# Comments on the Rittner current and the fall of gain in a pnp transistor

**Conventions.** The n-type base runs from the emitter edge $x=0$ to the collector edge $x=W_B$. Currents are positive along $+x$, $q>0$, and $V_T=kT/q$. In the base, $p$ and $n$ are the hole and electron densities; $p_0$ and $n_0$ are their values at $x=0$. $N$ is the electron density of the base without injection.

**Premises.** The problem is one-dimensional and steady. The base is uniform and neutral, with constant diffusivities and no recombination. Boltzmann statistics and the Einstein relation hold. The collector sets $p(W_B)=0$, and equilibrium minority densities are set to zero.

## Problem 1. Where does the extra hole drift come from?

Find the hole current when the electron current in the base is set to zero, and bound the term this drops.

**Solution.** Electrons obey
$$J_n=q\mu_n nE+qD_n\frac{dn}{dx}.$$
Setting $J_n=0$ gives the field that holds the electrons in place against their own gradient:
$$E=-\frac{V_T}{n}\frac{dn}{dx}.$$
The same field pushes holes towards the collector. Inserting it into $J_p=q\mu_p pE-qD_p\,dp/dx$ gives
$$J_p=-qD_p\left(\frac{dp}{dx}+\frac{p}{n}\frac{dn}{dx}\right)=-\frac{qD_p}{n}\frac{d(pn)}{dx}.$$
No relation between $n$ and $p$ has been used yet, so this form also serves when the donor charge varies.

If $J_n$ is kept, $E$ gains $J_n/(q\mu_n n)$ and $J_p$ gains $(D_p/D_n)(p/n)J_n$. Let the base contact supply electrons from the side, and let none cross the collector junction. Then $J_n$ lies between zero and the back-injected current $J_B$. Since $p<n$, the dropped term is at most $(D_p/D_n)J_B$. Relative to the collector current $J_C$ this is $(D_p/D_n)/\beta$, with $\beta=J_C/J_B$.

## Problem 2. Why is there a logarithm?

Integrate the current for a fixed ionised donor density $N$.

**Solution.** Neutrality gives $n=p+N$, hence $dn/dx=dp/dx$ and
$$J_p=-qD_p\,\frac{2p+N}{p+N}\,\frac{dp}{dx}.$$
Without recombination $J_p=J_C$ is the same at every $x$. Integrating over the base turns the position integral into a density integral:
$$J_CW_B=qD_p\int_0^{p_0}\left(2-\frac{N}{p+N}\right)dp,$$
$$\boxed{J_C=\frac{qD_p}{W_B}\left[2p_0-N\ln\left(1+\frac{p_0}{N}\right)\right]}$$
The effective diffusivity $D_p(2p+N)/(p+N)$ rises from $D_p$ at $p\ll N$ to $2D_p$ at $p\gg N$. Near the collector edge $p$ falls to zero, so even a strongly injected base has a part with the lower value. The logarithm accounts for that part.

For an npn transistor, exchange $p$ with $n$ and $D_p$ with $D_n$, and take $J_C$ as a magnitude.

## Problem 3. Why does back injection grow faster than the collector current?

The emitter has hole density $P_E$, width $W_E$ and electron diffusivity $D_n$. It stays in low injection, and electrons cross it by diffusion, without recombination, to a contact where their density is zero. The energy gap is the same on both sides of the junction. Find the gain.

**Solution.** With flat quasi-Fermi levels across the emitter depletion layer, the product of electron and hole densities is equal at its two edges. The electron density at the emitter side is therefore $p_0n_0/P_E$, and
$$J_B=\frac{qD_n}{W_EP_E}\,p_0n_0 .$$
For fixed donor charge $p_0n_0=p_0(p_0+N)$, which turns from linear to quadratic. Define
$$u=\frac{p_0}{N},\qquad J_0=\frac{qD_pN}{W_B},\qquad j=\frac{J_C}{J_0},\qquad \beta_0=\frac{D_pW_EP_E}{D_nW_BN}.$$
Then
$$j=2u-\ln(1+u),\qquad \frac{\beta}{\beta_0}=\frac{j}{u(1+u)} .$$
As $u\to0$ the ratio tends to 1. As $u\to\infty$, $j/u\to2$, so
$$\beta J_C\to4\beta_0J_0=\frac{4qD_p^2W_EP_E}{D_nW_B^2}.$$
One factor 2 comes from the current in the numerator of $\beta$. The other comes from replacing $u$ by $j/2$. The doping $N$ cancels from the tail.

The gain is halved at $u=$ 1.87, where $j=$ 2.69.

## Problem 4. What if injection changes the donor charge?

Let $N_D$ donors lie an energy $E_d$ below the conduction band, with degeneracy factor 2 and no compensation. They exchange electrons with the conduction band fast enough to follow the electron quasi-Fermi level; hole capture is left out. Find the current and the gain.

**Solution.** With $N_c$ the effective density of states of the conduction band, the ionised donor density is
$$N_D^+=\frac{N_D}{1+n/n_1},\qquad n_1=\frac{N_c}{2}e^{-E_d/kT}.$$
Neutrality now reads $p=n-N_Dn_1/(n+n_1)$. Added electrons refill donors, so $N_D^+$ falls as injection rises. Without injection, $N(N+n_1)=N_Dn_1$.

The general current of Problem 1 gives
$$\frac{J_CW_B}{qD_p}=\int_{p=0}^{p_0}dp+\int_N^{n_0}\frac{p}{n}\,dn .$$
In the second integral, $n_1/[n(n+n_1)]=1/n-1/(n+n_1)$. Hence
$$\frac{J_CW_B}{qD_p}=p_0+n_0-N-N_D\ln\frac{n_0(N+n_1)}{N(n_0+n_1)} .$$
Put $y=n_0/N$ and $r=n_1/N$. For $r\to\infty$ the donors stay ionised and the result of Problem 2 returns. For $r\to0$, the limit of strong freeze-out,
$$\frac{p_0}{N}=y-\frac1y,\qquad j=2(y-1),\qquad \frac{p_0n_0}{N^2}=y^2-1 .$$
The gain then follows without a logarithm:
$$\boxed{\frac{\beta}{\beta_0}=\frac{jN^2}{p_0n_0}=\frac{2}{1+y}=\frac{1}{1+J_C/(4J_0)}}$$
Half gain moves to $j=4$. The tail $\beta J_C\to4\beta_0J_0$ is unchanged, and this holds for every $r$: at large $n_0$ both $p_0/n_0\to1$ and $j/y\to2$.

Refilling donors delay the fall of gain: their curve crosses half gain at $j=4$, the one for fixed donor charge already at $j=$ 2.69, and the two draw together again at high current. Plotted is $\beta/\beta_0$ against $j=J_C/J_0$ in the limits $r\to0$ and $r\to\infty$, with the same $N$, and hence the same $\beta_0$ and $J_0$, for both.

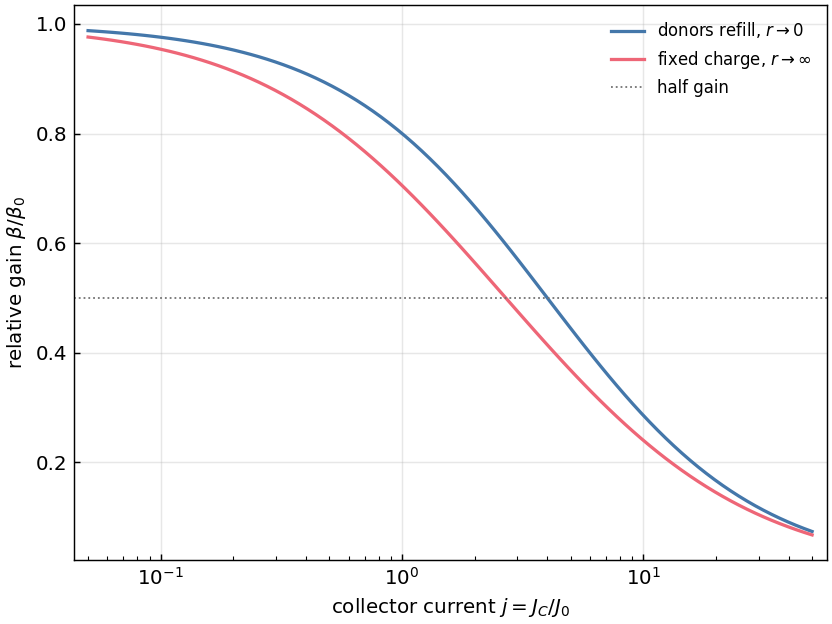

## Problem 5. Up to what current does neutrality hold throughout the base?

Calculate the space charge implied by the neutral solution of Problem 4.

**Solution.** Let $y=n/N$ now denote the local electron density, and let
$$h(y)=\frac{pn}{N^2}=y^2-\frac{(1+r)y}{y+r}.$$
Primes on $h$ denote derivatives with respect to $y$. Constant hole current gives
$$\frac{dy}{dx}=-\frac{j}{W_B}\frac{y}{h'},\qquad E=\frac{V_Tj}{W_Bh'} .$$
Poisson's equation with permittivity $\varepsilon$ assigns this field a charge density $\varepsilon\,dE/dx$. Divided by $qn$ it is
$$s=\left(\frac{\lambda j}{W_B}\right)^2\frac{h''}{h'^3},\qquad \lambda^2=\frac{\varepsilon kT}{q^2N}.$$
The derivatives are
$$h'=2y-\frac{r(1+r)}{(y+r)^2},\qquad h''=2+\frac{2r(1+r)}{(y+r)^3}.$$
At $y=1$, $h'=(2+r)/(1+r)>0$. As $y$ grows, $h'$ rises and $h''$ falls, so $s$ is largest at the collector edge, $y=1$. In strong freeze-out this maximum is $(\lambda j/W_B)^2/4$.

The inverse-current tail needs $j\gg4$, while neutrality right up to the collector edge needs $j\ll2W_B/\lambda$. Both fit together when $W_B\gg2\lambda$.

## Problem 6. A diamond pnp transistor with a phosphorus-doped base

Apply the results to a model device at 500 K. The compiled static dielectric constant of diamond is 5.7 at 300 K (Ioffe Institute); its use at 500 K is an assumption. All other device parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Phosphorus density $N_D$ | 10¹⁸ cm⁻³ |
| Donor depth $E_d$ | 0.6 eV |
| Density of states $N_c$ | 5 × 10¹⁹ cm⁻³ |
| Base width $W_B$ | 2 µm |
| Emitter width $W_E$ | 2 µm |
| Emitter hole density $P_E$ | 10¹⁸ cm⁻³ |
| Hole diffusivity $D_p$ in the base | 20 cm²/s |
| Electron diffusivity $D_n$ in base and emitter | 10 cm²/s |

**Solution.** The donor formula gives $n_1=$ 2.24 × 10¹³ cm⁻³. The positive root of $N^2+n_1N-N_Dn_1=0$ is
$$N=\frac{\sqrt{n_1^2+4N_Dn_1}-n_1}{2},$$
which equals 4.72 × 10¹⁵ cm⁻³. Thus $r=$ 0.00474, and the base is close to the strong freeze-out limit. The density that sets the onset of high injection is $N$, not $N_D$.

The scales are $J_0=$ 75.6 A/cm² and $\beta_0=$ 424. The full expression of Problem 4 places half gain at $j=$ 4.00, or $J_C=$ 302 A/cm². Holding the donor charge fixed at $N$ would place it at 204 A/cm².

| $J_C/J_0$ | $J_C$ (A/cm²) | $\beta/\beta_0$, fixed charge | $\beta/\beta_0$, donors refill | $\beta$, donors refill |
|---|---|---|---|---|
| 1 | 75.6 | 0.705 | 0.800 | 339 |
| 4 | 303 | 0.414 | 0.500 | 212 |
| 10 | 756 | 0.240 | 0.286 | 121 |

In each row the refilling donors leave the higher gain. Both models share the tail
$$\beta\to\frac{4\beta_0J_0}{J_C},$$
with $4\beta_0J_0=$ 1.28 × 10⁵ A/cm².

The last row tests the premises. The largest space charge is a fraction 0.0182 of $qn$, and the dropped hole drift is at most a fraction 0.0165 of $J_C$. The injected electron density in the emitter is a fraction 7.80 × 10⁻⁴ of $P_E$. For this base $2W_B/\lambda=$ 74.6, and $j$ must stay well below this value for neutrality to hold right up to the collector edge.